To keep the slow-sweep output curve of a transistor nearly flat, we sought the differential thermal resistance $r=dT/dP$ (channel temperature rise per added watt) that holds the static slope $dI/dV$ within ±1 mS per millimetre of gate width $w$. The model gives the channel one temperature and uses assumed parameters roughly typical of GaN on SiC. At fixed current density, both the current and its responses to voltage and temperature grow in proportion to $w$. The three separate curves in Fig. 1a therefore become one in Fig. 1b when the slope is divided by $w$ and $r$ is multiplied by it. This curve lies inside the grey band from $rw\approx7.7$ to 12.5 K mm/W. Dividing by the width gives the design window: 15.4–25 K/W for 0.5 mm, but only 3.85–6.25 K/W for 2 mm. The wider device thus needs its thermal resistance controlled four times more tightly in K/W, although the relative tolerance is the same.

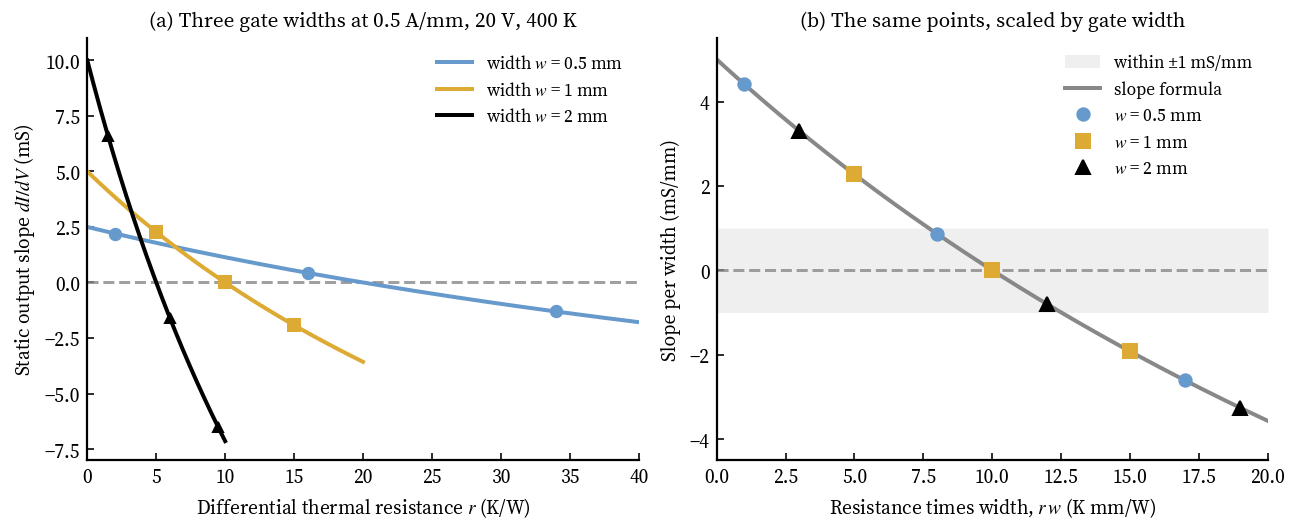

**Figure 1.** Calculated static output slope at 0.5 A/mm, 20 V and a channel temperature of 400 K. **(a)** Slope against differential thermal resistance for three gate widths; markers show selected designs. **(b)** The same designs after scaling by width. The grey band marks the chosen tolerance of ±1 mS/mm, and dashed lines mark zero slope. At constant temperature, the current changes by 5 mS/mm with voltage; at constant voltage, it changes by −1 mA/(K mm) with temperature. The base temperature is adjusted along each curve to keep the channel at 400 K.

The available base temperature decides which part of the window can be used. The device dissipates 10 W/mm, so a heat path of constant conductivity needs a base at $400\ \text{K}-(10\ \text{W/mm})\,rw$. This is 323 K at the lower edge of the window and 275 K at the upper edge. Inserting the zero crossing of Fig. 1b gives a base close to room temperature. For a 2 mm device on such a path, with a base no colder than 300 K, $r$ should therefore lie between 3.85 K/W and the value at which the black curve in Fig. 1a crosses zero. The upper end gives the flattest curve, and the lower end allows a warmer base.

A path whose conductivity falls with temperature shifts this choice. If the conductivity varies as $T^{-1.3}$ along the whole path, a 300 K base corresponds to $rw\approx12$ K mm/W. The black triangle there is still inside the band, but on the falling side and near its edge. The mount should therefore be chosen by the temperature rise per *added* watt at the operating point, not by the total rise divided by the total power.